## The generalised (μ, P, T) ensemble and the subdivision potential

### Definitions and statement

Consider a system of one kind of atom that exchanges energy, volume and atoms with surroundings at temperature $T$, pressure $P$ and chemical potential $\mu$. Write $\beta=1/kT$, and let $Z_N(V,T)$ be the canonical partition function, with $Z_0=1$. Volumes are counted with the measure $dV/V_0$. The scale $V_0$ is held fixed in every derivative, and any particular value is inserted afterwards. The isobaric and grand partition functions are

$$\Delta_N=\int_0^\infty\frac{dV}{V_0}\,e^{-\beta PV}Z_N ,\qquad \Xi(V)=\sum_{N}e^{\beta\mu N}Z_N ,$$

and the generalised partition function is

$$Y(\mu,P,T)=\sum_N e^{\beta\mu N}\Delta_N=\int_0^\infty\frac{dV}{V_0}\,e^{-\beta PV}\,\Xi(V). \tag{1}$$

The two forms agree by Tonelli's theorem, since no term is negative.

To define the thermodynamics of a system that may be small, take $M$ distinguishable, non-interacting replicas of it. Their total energy $U_t$, entropy $S_t$, volume $V_t$ and atom number $N_t$ obey

$$dU_t=T\,dS_t-P\,dV_t+\mu\,dN_t+\mathcal E\,dM . \tag{2}$$

This defines Hill's **subdivision potential** $\mathcal E$, the energy needed to distribute the same entropy, volume and atoms over one more replica. For large $M$, $U_t$ is homogeneous of first degree in $S_t$, $V_t$, $N_t$ and $M$. Let $U$, $S$, $\langle V\rangle$ and $\langle N\rangle$ be the totals divided by $M$. Euler's theorem and (2) then give

$$\mathcal E=U-TS+P\langle V\rangle-\mu\langle N\rangle,\qquad d\mathcal E=-S\,dT+\langle V\rangle\,dP-\langle N\rangle\,d\mu . \tag{3}$$

We derive three results, each in two ways.

1. The subdivision potential is $\mathcal E=-kT\ln Y$.
2. $Y$ converges for $\mu<\mu_b(P,T)$ and diverges for $\mu>\mu_b(P,T)$, where $\mu_b$ is the bulk chemical potential. Its first singularity lies at $\mu=\mu_b$, which is the bulk equation of state.
3. For the classical monatomic ideal gas $N$ is geometrically distributed, and with $V_0=kT/P$ the subdivision potential is $-kT\ln(1+\langle N\rangle)$.

### First derivation: maximum entropy and a power series

**The distribution.** Let $i$ label a state of one replica, with atom number $N_i$, volume $V_i$ and energy level $E_i$. Divide the volume axis into narrow cells of weight $g=\delta V/V_0$. Placing $M_i=Mgp_i$ replicas in state $i$ can be done with total weight $M!\prod_i g^{M_i}/M_i!$. Stirling's formula gives the entropy per replica as

$$S=-k\sum_i p_i\ln p_i ,$$

where from now on $\sum_i$ includes the integral over $dV/V_0$.

We maximise $S$ at given $U$, $\langle V\rangle$ and $\langle N\rangle$. Introduce

$$q_i=\frac{e^{-\beta(E_i+PV_i-\mu N_i)}}{Y},$$

whose normalising factor is the $Y$ of (1). For the moment $\beta$, $\beta P$ and $\beta\mu$ are three parameters, chosen so that $q_i$ has the prescribed means. For any $p_i$ with the same means, Gibbs' inequality $\sum_i p_i\ln(p_i/q_i)\ge0$ reads

$$S/k\le\ln Y+\beta\left(U+P\langle V\rangle-\mu\langle N\rangle\right),$$

with equality for $p_i=q_i$. The equilibrium entropy of the collection is therefore

$$S_t/k=M\ln Y+\beta U_t+\beta PV_t-\beta\mu N_t .$$

The derivatives of $\ln Y$ with respect to $\beta$, $\beta P$ and $\beta\mu$ are $-U$, $-\langle V\rangle$ and $\langle N\rangle$. The variations of the three parameters thus cancel in the differential of $S_t$, leaving

$$dS_t/k=\ln Y\,dM+\beta\,dU_t+\beta P\,dV_t-\beta\mu\,dN_t .$$

Comparison with (2) identifies the parameters with the thermodynamic $T$, $P$ and $\mu$, and gives

$$\mathcal E=-kT\ln Y . \tag{4}$$

**The domain of convergence.** The first form of (1) is a power series in $z=e^{\beta\mu}$. Put $G_N=-kT\ln\Delta_N$. Assume that each $G_N$ is finite and that $G_N/N$ tends to a finite, differentiable limit $\mu_b(P,T)$, the bulk Gibbs energy per atom. Then

$$\lim_{N\to\infty}\left(e^{\beta\mu N}\Delta_N\right)^{1/N}=e^{\beta(\mu-\mu_b)}\equiv x . \tag{5}$$

By the root test the series converges for $x<1$ and diverges for $x>1$. It is analytic in the disc $|z|<e^{\beta\mu_b}$. Its coefficients are positive, so by Pringsheim's theorem the point $z=e^{\beta\mu_b}$ is singular.

Below the singularity $\mu$, $P$ and $T$ can be varied independently. At the singularity they are tied by $\mu=\mu_b(P,T)$. The derivatives of the bulk Gibbs energy per atom are $-s$ and $v$, with $s$ and $v$ the bulk entropy and volume per atom, so on the singular surface

$$d\mu=-s\,dT+v\,dP . \tag{6}$$

This is the Gibbs–Duhem equation.

**The ideal gas.** For atoms of mass $m$ without internal degeneracy, $Z_N=V^N/(N!\,\Lambda^{3N})$ with $\Lambda=h/\sqrt{2\pi mkT}$. The integral $\int_0^\infty V^Ne^{-\beta PV}dV=N!\,(kT/P)^{N+1}$ gives

$$\Delta_N=\frac{kT}{PV_0}\left(\frac{kT}{P\Lambda^3}\right)^N ,\qquad \mu_b=kT\ln\frac{P\Lambda^3}{kT},\qquad x=\frac{e^{\beta\mu}\,kT}{P\Lambda^3}.$$

The series is geometric:

$$Y=\frac{kT}{PV_0}\,\frac1{1-x},\qquad p_N=(1-x)\,x^N,\qquad \langle N\rangle=\frac{x}{1-x}. \tag{7}$$

Here $p_N=e^{\beta\mu N}\Delta_N/Y$ is the probability of finding $N$ atoms. The singularity is a simple pole, and on it (6) yields $v=kT/P$ and $s=k\left[\tfrac52-\ln(P\Lambda^3/kT)\right]$.

The product $Px$ does not depend on $P$. Differentiating (4) at fixed $V_0$ therefore gives

$$\langle V\rangle=\frac{\partial\mathcal E}{\partial P}=\frac{kT}{P(1-x)}=\left(1+\langle N\rangle\right)\frac{kT}{P}. \tag{8}$$

Finally set $V_0=kT/P$, which makes $\Delta_0=1$. Since $1/(1-x)=1+\langle N\rangle$,

$$Y=\frac1{1-x},\qquad \mathcal E=-kT\ln\left(1+\langle N\rangle\right). \tag{9}$$

As $x\to1$, $\langle N\rangle$ diverges and $\mathcal E/\langle N\rangle\to0$.

### Second derivation: movable partitions and a convolution

**The domain of convergence.** The second form of (1) is a Laplace transform in the volume. Assume that $\Xi(V)$ is bounded on finite intervals and that $kT\ln\Xi/V$ tends to a finite, differentiable limit $P_b(\mu,T)$, the bulk pressure. At large $V$ the integrand is

$$\exp\left[-\beta(P-P_b)V+o(V)\right].$$

The integral converges for $P>P_b$ and diverges for $P<P_b$. By Landau's theorem on Laplace transforms of non-negative functions, the abscissa of convergence $P=P_b$ is a singular point.

The bulk grand potential is $-P_bV$, so $dP_b=ns\,dT+n\,d\mu$, where $n=1/v$ is the bulk number density. For $n>0$, $P_b$ increases with $\mu$. The condition $P>P_b(\mu,T)$ is then the same as $\mu<\mu_b(P,T)$, with $\mu_b$ the inverse function. Dividing $dP_b$ by $n$ gives (6) on the singular surface.

**The work of subdivision.** Take a tube of fixed volume $V_t$, divided into $M$ compartments by $M-1$ sliding partitions that keep their order. Each compartment exchanges energy and atoms with a reservoir at $T$ and $\mu$. The position of a partition is counted with the measure $dV/V_0$, and it has no other degree of freedom. The grand partition function of the tube is the convolution

$$\Xi_M(V_t)=V_0^{1-M}\int\delta\Big(V_t-\sum_{j=1}^MV_j\Big)\prod_{j=1}^M\Xi(V_j)\,dV_j . \tag{10}$$

Its grand potential is $\Omega_t=-kT\ln\Xi_M=U_t-TS_t-\mu N_t$. By (2),

$$P=-\left(\frac{\partial\Omega_t}{\partial V_t}\right)_{T,\mu,M},\qquad \mathcal E=\left(\frac{\partial\Omega_t}{\partial M}\right)_{T,\mu,V_t}. \tag{11}$$

To evaluate (10), choose an auxiliary number $P'>P_b$ and define the probability density

$$w(V)=\frac{e^{-\beta P'V}\,\Xi(V)}{V_0\,Y(\mu,P',T)} .$$

Express each $\Xi(V_j)$ through $w(V_j)$. The delta function turns the product of the exponentials into $e^{\beta P'V_t}$, so

$$\Xi_M=V_0\,Y^M e^{\beta P'V_t}\,w_M(V_t),$$

where $w_M$ is the density of a sum of $M$ independent volumes drawn from $w$.

Now fix $P'$ so that the mean of $w$ equals $V_t/M$. The density $w$ is bounded and decays exponentially, so it has a finite variance $\sigma^2$. The local central limit theorem gives $w_M(V_t)\sim(2\pi M\sigma^2)^{-1/2}$ for large $M$. Hence

$$\Omega_t=-MkT\ln Y(\mu,P',T)-P'V_t+O(\ln M).$$

The derivative of the extensive part with respect to $P'$ is $M$ times the mean of $w$, minus $V_t$, and this vanishes. The dependence of $P'$ on $V_t$ and $M$ therefore drops out of (11). For $M\to\infty$ we obtain $P=P'$ and $\mathcal E=-kT\ln Y$, which is (4).

**The ideal gas.** Here $\Xi(V)=e^{nV}$, with $n=e^{\beta\mu}/\Lambda^3$ and $P_b=nkT$. The product in (10) equals $e^{nV_t}$ wherever the partitions stand. Their ordered positions fill a region of size $V_t^{M-1}/(M-1)!$, so

$$\Xi_M=e^{nV_t}\,\frac{(V_t/V_0)^{M-1}}{(M-1)!}.$$

The pressure and the work of adding one compartment follow directly:

$$P=nkT+\frac{(M-1)kT}{V_t},\qquad \mathcal E=-kT\ln\frac{\Xi_{M+1}}{\Xi_M}=-kT\ln\frac{V_t}{MV_0}.$$

Let $M\to\infty$ at fixed $\langle V\rangle=V_t/M$, and use $\langle N\rangle=n\langle V\rangle$. The first equation becomes $P\langle V\rangle=(1+\langle N\rangle)kT$, which is (8). The extra unit in it is the contribution of the partitions, whose pressure $P-P_b=kT/\langle V\rangle$ vanishes at the singularity. The second equation becomes $\mathcal E=-kT\ln(\langle V\rangle/V_0)$. With $V_0=kT/P$ this is $-kT\ln(1+\langle N\rangle)$, as in (9).

The volume of one compartment has the probability density

$$\frac{\Xi(V)\,\Xi_{M-1}(V_t-V)}{V_0\,\Xi_M(V_t)}=\frac{M-1}{V_t}\left(1-\frac V{V_t}\right)^{M-2}\longrightarrow\frac{e^{-V/\langle V\rangle}}{\langle V\rangle}.$$

At given $V$ the atom number has a Poisson distribution with mean $nV$. Averaging over $V$,

$$p_N=\int_0^\infty\frac{dV}{\langle V\rangle}\,e^{-V/\langle V\rangle}\,\frac{(nV)^Ne^{-nV}}{N!}=\frac{\langle N\rangle^N}{(1+\langle N\rangle)^{N+1}} .$$

This is the geometric law of (7), with ratio $\langle N\rangle/(1+\langle N\rangle)=nkT/P=x$.

### What each route assumes

Both routes take distinguishable, non-interacting replicas and the limit $M\to\infty$. Neither requires the single replica to be large. Both use a fixed scale $V_0$. Multiplying it by a constant $c$ adds $kT\ln c$ to $\mathcal E$ and leaves $p_N$ unchanged, so (9) belongs to the choice $V_0=kT/P$.

The **first route** assumes that equilibrium maximises the counting entropy, and that the prescribed means are reached by parameters inside the domain of convergence. Pressure enters as a multiplier. The bulk enters through the limit of $G_N/N$ at fixed pressure. The argument holds equally for a discrete set of volumes, with a sum in place of the volume integral.

The **second route** assumes the grand canonical distribution for the whole tube, a continuous volume, and a $\Xi$ that depends on the geometry of a compartment through its volume alone. It needs a $P'>P_b$ that reproduces $V_t/M$. Pressure enters as a derivative of the grand potential. The bulk enters through the limit of $\ln\Xi/V$ at fixed chemical potential, with positive density.

Neither route decides whether $Y$ is finite at $\mu=\mu_b$. That depends on the part of $G_N$ that grows more slowly than $N$, which the limit (5) discards.

### Incompressible metal clusters in undersaturated vapour

Take a model wiring metal whose clusters are incompressible spheres of volume $Nv$, with bulk Helmholtz energy $f$ per atom and surface free energy $\gamma$ per unit area. Each replica is one cluster with $N\ge1$, without translation or rotation. Its volume is fixed by $N$, so $V_0$ does not appear and the first route applies. For every $N\ge1$ the model sets

$$G_N=N(f+Pv)+aN^{2/3},\qquad a=\gamma\,(36\pi v^2)^{1/3},$$

and therefore $\mu_b=f+Pv$.

The reservoir is an ideal monatomic vapour of the metal at partial pressure $P_v$, with an inert carrier gas maintaining the total pressure $P$. Thus $\mu=kT\ln(P_v\Lambda^3/kT)$. Define the saturation pressure $P_s$ as the value of $P_v$ at which $\mu=\mu_b(P,T)$. Then $x=P_v/P_s$, and with $\alpha=a/kT$,

$$Y=\sum_{N=1}^\infty x^N e^{-\alpha N^{2/3}} . \tag{12}$$

The series converges in undersaturated vapour and diverges in supersaturated vapour. Averaging $\ln p_N=N\ln x-\alpha N^{2/3}-\ln Y$ gives

$$\mathcal E=a\langle N^{2/3}\rangle+(\mu_b-\mu)\langle N\rangle+kT\sum_Np_N\ln p_N .$$

The three terms are the mean surface free energy, the cost of condensing atoms from undersaturated vapour, and $-T$ times the entropy of the size distribution.

At saturation (12) still converges. So does each of its derivatives with respect to $\beta\mu$, taken from below:

$$m_r=\sum_{N\ge1}N^re^{-\alpha N^{2/3}} .$$

The point is nevertheless singular. For $r=j^2$ with integer $j$, the single term $N=j^3$ shows that $m_r\ge r^{3r/2}e^{-\alpha r}$. With $r!\le r^r$ this gives $(m_r/r!)^{1/r}\ge\sqrt r\,e^{-\alpha}$, which is unbounded. The Taylor series about saturation has zero radius of convergence, although $Y$ has no pole there.

Take $T$ = 2000 K and the assumed model parameters $\gamma$ = 1.0 J/m² and $v$ = 0.012 nm³. Then $a$ = 1.58 eV and $\alpha$ = 9.18. We cut the sums for $Y$ and $Y\langle N\rangle$ at $N=20$. For $x\le1$ both remainders are smaller than $\int_{20}^\infty t\,e^{-\alpha t^{2/3}}dt$, which equals 3.9 × 10⁻²⁹. The table compares the model clusters with the ideal gas of (9) at equal $x$.

| $x$ | Ideal gas, $\langle N\rangle$ | Ideal gas, $\mathcal E/kT$ | Clusters, $\langle N\rangle-1$ | Clusters, $\mathcal E/kT$ |
|---|---|---|---|---|
| 0.5 | 1 | −0.693 | 0.00230 | 9.870 |
| 0.9 | 9 | −2.30 | 0.00416 | 9.281 |
| 0.99 | 99 | −4.61 | 0.00459 | 9.185 |
| 1 | $\infty$ | $-\infty$ | 0.00463 | 9.175 |

By (3), $\mathcal E$ decreases as $\mu$ rises. For these clusters it is therefore positive throughout the undersaturated range, and falls to 1.58 eV at saturation. The mean size rises with $x$, because $x\,\partial\langle N\rangle/\partial x$ is the variance of $N$, and it reaches the finite limit 1.0046. A collection of these model clusters with a larger $N_t/M$ is reproduced by no value of $\mu$ for which $Y$ converges, and so lies outside the premises of the first route.

As $x\to1$ the clusters' $\mathcal E/kT$ falls to the finite value 9.175, while that of the ideal gas, $\ln(1-x)$, falls without bound because its $Y$ has a pole there. The cluster curve follows from (12) with $\alpha$ = 9.18 held fixed, and the gas curve from (9) with $V_0=kT/P$.

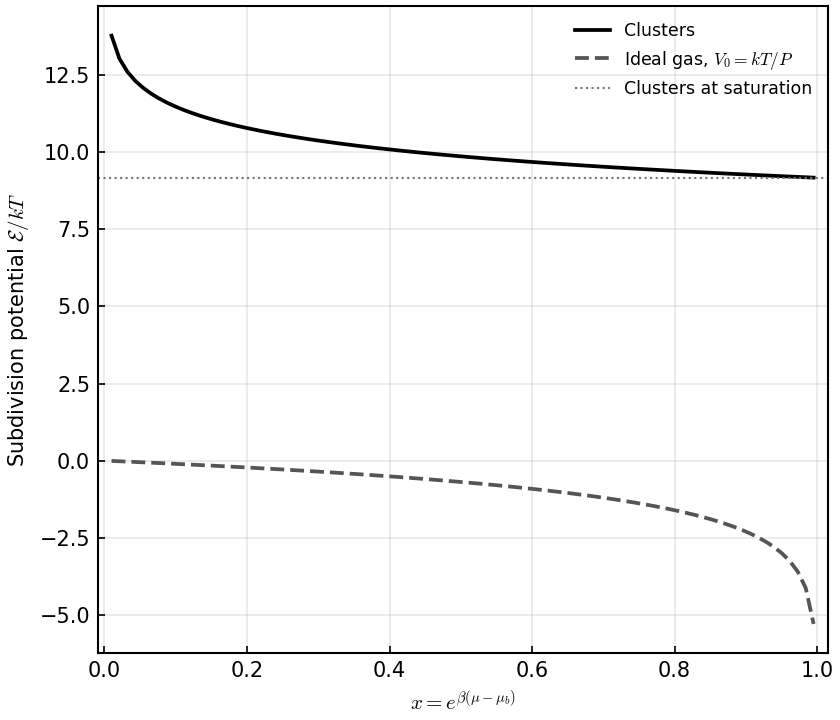

